\section*{Sidewall scattering for a cylindrical Fermi surface}

\textbf{Premises and conventions.} The line runs along $x$. Its sidewalls are the planes $y=0$ and $y=w$, its bottom and top faces the planes $z=0$ and $z=t$. The conducting planes lie in the wafer plane $xy$ and repeat with the distance $d$ along $z$. The energy $\varepsilon$ depends on $k=(k_x^2+k_y^2)^{1/2}$ alone and increases with $k$. The Fermi surface is one spin-degenerate circular cylinder of radius $k_F$, whose length in $k_z$ is $2\pi/d$. Electrons carry the charge $-e$ with $e>0$. A uniform field $\mathcal{E}$ points along $x$. The relaxation time $\tau$ has the same value throughout the line as in the bulk, and $\lambda=v_F\tau$ is the mean free path. The electron gas is degenerate: $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$.

\subsection*{Problem 1: bulk conductivity}

Find the in-plane conductivity $\sigma_0$ of the bulk in terms of $k_F$, $\lambda$ and $d$.

\textbf{Solution.} Write $f=f_0+g$ and keep terms linear in $\mathcal{E}$. The uniform steady state obeys
\begin{equation}
\frac{g_0}{\tau}=e\mathcal{E}v_x\frac{\partial f_0}{\partial\varepsilon},
\qquad
g_0=e\mathcal{E}\tau v_x\frac{\partial f_0}{\partial\varepsilon}.
\label{eq:bulkg}
\end{equation}
The current density is
\begin{equation}
j_x=-\frac{2e}{(2\pi)^3}\int v_x\,g_0\,d^3k .
\end{equation}
On the Fermi surface $v_x=v_F\cos\varphi$ and $v_y=v_F\sin\varphi$. The radial integral over the delta function gives $k_F/(\hbar v_F)$, and the $k_z$ integral gives $2\pi/d$. Hence
\begin{equation}
\sigma_0=\frac{2e^2\tau}{(2\pi)^3}\,\frac{2\pi}{d}\,\frac{k_Fv_F}{\hbar}
\int_0^{2\pi}\cos^2\varphi\,d\varphi
=\frac{e^2k_F\lambda}{2\pi\hbar d}.
\end{equation}
With $h=2\pi\hbar$ and $\rho_0=1/\sigma_0$,
\begin{equation}
\rho_0\lambda=\frac{hd}{e^2k_F}.
\label{eq:rholambda}
\end{equation}
The product $\rho_0\lambda$ does not contain $\tau$.

\subsection*{Problem 2: top and bottom faces}

Show that the top and bottom faces leave the resistivity unchanged, whatever their specularity.

\textbf{Solution.} The velocity along the cylinder axis is
\begin{equation}
v_z=\frac{1}{\hbar}\frac{\partial\varepsilon}{\partial k_z}=0 .
\end{equation}
The term $v_z\,\partial g/\partial z$ therefore drops out of the Boltzmann equation
\begin{equation}
v_y\frac{\partial g}{\partial y}+v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}
=e\mathcal{E}v_x\frac{\partial f_0}{\partial\varepsilon}.
\end{equation}
A boundary condition at $z=0$ or $z=t$ links carriers that arrive with one sign of $v_z$ to carriers that leave with the other. No carrier has either sign, so no condition arises. The solution is the same at every $z$, and the resistivity is independent of $t$. What remains is a problem in $y$.

\subsection*{Problem 3: distribution between the sidewalls}

Each sidewall reflects a fraction $p$ of the carriers specularly, $0\le p\le1$, independent of angle. The rest leaves the wall with the distribution $f_0$. Find $g(y)$.

\textbf{Solution.} Put $s=|\sin\varphi|$. Division of the Boltzmann equation by $1/\tau$ and use of \eqref{eq:bulkg} give
\begin{equation}
\pm\lambda s\,\frac{\partial g_\pm}{\partial y}+g_\pm=g_0,
\end{equation}
with the upper sign for $v_y>0$. Specular reflection reverses $v_y$ and keeps $v_x$, so that $g_0$ is the same before and after. The wall conditions are
\begin{equation}
g_+(0)=p\,g_-(0),\qquad g_-(w)=p\,g_+(w).
\end{equation}
Reflection about the midplane exchanges the two branches. The solutions are
\begin{equation}
g_+=g_0\left[1-A\,e^{-y/(\lambda s)}\right],\qquad
g_-=g_0\left[1-A\,e^{-(w-y)/(\lambda s)}\right].
\end{equation}
With $q=e^{-w/(\lambda s)}$, either wall condition reads $1-A=p(1-Aq)$, hence
\begin{equation}
A=\frac{1-p}{1-pq}.
\end{equation}
Both branches are odd in $v_x$. They thus carry no net charge density and no current along $y$, and the uniform field along $x$ is consistent.

\subsection*{Problem 4: conductivity of the line}

Average the current density over the width and find $\sigma/\sigma_0$ for any $w/\lambda$.

\textbf{Solution.} For one direction of motion,
\begin{equation}
\frac1w\int_0^w\frac{g_+}{g_0}\,dy
=1-\frac{\lambda s}{w}\,\frac{(1-p)(1-q)}{1-pq},
\end{equation}
and $g_-$ has the same average. Each direction enters the current with the weight $\cos^2\varphi/\pi$, which integrates to 1 over the full circle. The four quadrants contribute equally:
\begin{equation}
\frac{\sigma}{\sigma_0}
=1-\frac{4\lambda}{\pi w}\int_0^{\pi/2}\cos^2\varphi\,\sin\varphi\,
\frac{(1-p)(1-q)}{1-pq}\,d\varphi .
\label{eq:full}
\end{equation}
For $p=1$ the integrand vanishes and $\sigma=\sigma_0$.

\subsection*{Problem 5: the wide line}

Expand $\rho/\rho_0$ for $w\gg\lambda$ and bound the error.

\textbf{Solution.} Split the wall factor into its value at $q=0$ and a remainder:
\begin{equation}
\frac{(1-p)(1-q)}{1-pq}=(1-p)-\frac{(1-p)^2q}{1-pq}.
\end{equation}
The first part needs the integral
\begin{equation}
\int_0^{\pi/2}\cos^2\varphi\,\sin\varphi\,d\varphi=\frac13 .
\end{equation}
Define
\begin{equation}
X=\frac{4}{3\pi}(1-p)\frac{\lambda}{w}.
\end{equation}
Then \eqref{eq:full} becomes $\sigma/\sigma_0=1-X+r$, where $r\ge0$ stems from the remainder. Since $1-pq\ge1-p$ and $q\le e^{-w/\lambda}$, the remainder is at most $(1-p)e^{-w/\lambda}$, so that
\begin{equation}
0\le r\le X e^{-w/\lambda}.
\end{equation}
For $X<1$, inversion and the inequality $1/(1-u)\ge1+u$ for $0\le u<1$ give
\begin{equation}
1+X\left(1-e^{-w/\lambda}\right)\le\frac{\rho}{\rho_0}\le\frac{1}{1-X}
=1+X+\frac{X^2}{1-X}.
\label{eq:bounds}
\end{equation}
Both bounds agree to first order in $\lambda/w$, because $e^{-w/\lambda}$ vanishes faster than any power of $\lambda/w$. Therefore
\begin{equation}
\boxed{\;\frac{\rho}{\rho_0}=1+\frac{4}{3\pi}(1-p)\frac{\lambda}{w}
+O\!\left(\frac{\lambda^2}{w^2}\right)\;}
\label{eq:result}
\end{equation}
Multiplication by $\rho_0$ and use of \eqref{eq:rholambda} give the added resistivity to first order,
\begin{equation}
\Delta\rho=\frac{4(1-p)}{3\pi}\,\frac{hd}{e^2k_Fw}.
\label{eq:added}
\end{equation}
It does not contain $\lambda$: at fixed $p$, $k_F$ and $d$, a change of $\tau$ shifts $\rho_0$ and leaves this term as it is.

\subsection*{Problem 6: a model PdCoO$_2$ line}

A line of width 500\,nm at 300\,K is modelled on PdCoO$_2$, with the conducting planes in the wafer plane. The circular cylinder is an assumption of the model. So are the values $k_F=10\,\mathrm{nm}^{-1}$, $d=0.6$\,nm, $\lambda=60$\,nm at this temperature, and $p=0.2$. Find the resistivity and compare the first-order result with the full integral.

\textbf{Solution.} The results below belong to the model. From \eqref{eq:rholambda},
\begin{equation}
\rho_0=\frac{hd}{e^2k_F\lambda}=25.8\ \mathrm{n\Omega\,m}.
\end{equation}
The width ratio is $w/\lambda=8.33$, and \eqref{eq:result} gives to first order
\begin{equation}
\frac{\rho}{\rho_0}=1+X=1.0407.
\end{equation}
The sidewalls add 4.07\,\% to the resistivity. By \eqref{eq:added} this is
\begin{equation}
\Delta\rho=1.05\ \mathrm{n\Omega\,m},\qquad
\rho=\rho_0+\Delta\rho=26.9\ \mathrm{n\Omega\,m}.
\end{equation}
Numerical integration of \eqref{eq:full} gives
\begin{equation}
\frac{\rho}{\rho_0}=1.0425,
\end{equation}
which lies between the bounds of \eqref{eq:bounds}. The first-order value differs from it by 0.17\,\%. By Problem 2, the top and bottom faces add nothing at any line height.

The line width $w$ is varied in the plot of $\rho/\rho_0$, with $\lambda=60$\,nm and $p=0.2$ held fixed. The first-order result merges with the full integral in wide lines. It falls visibly below the full integral where $w$ becomes comparable to $\lambda$.

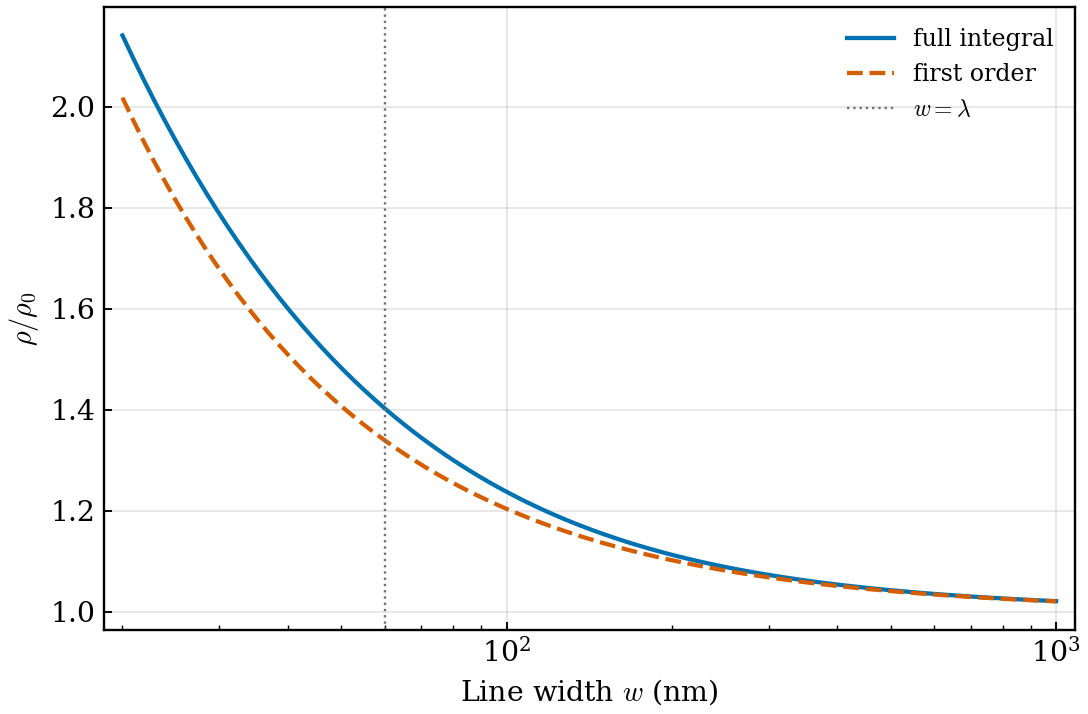

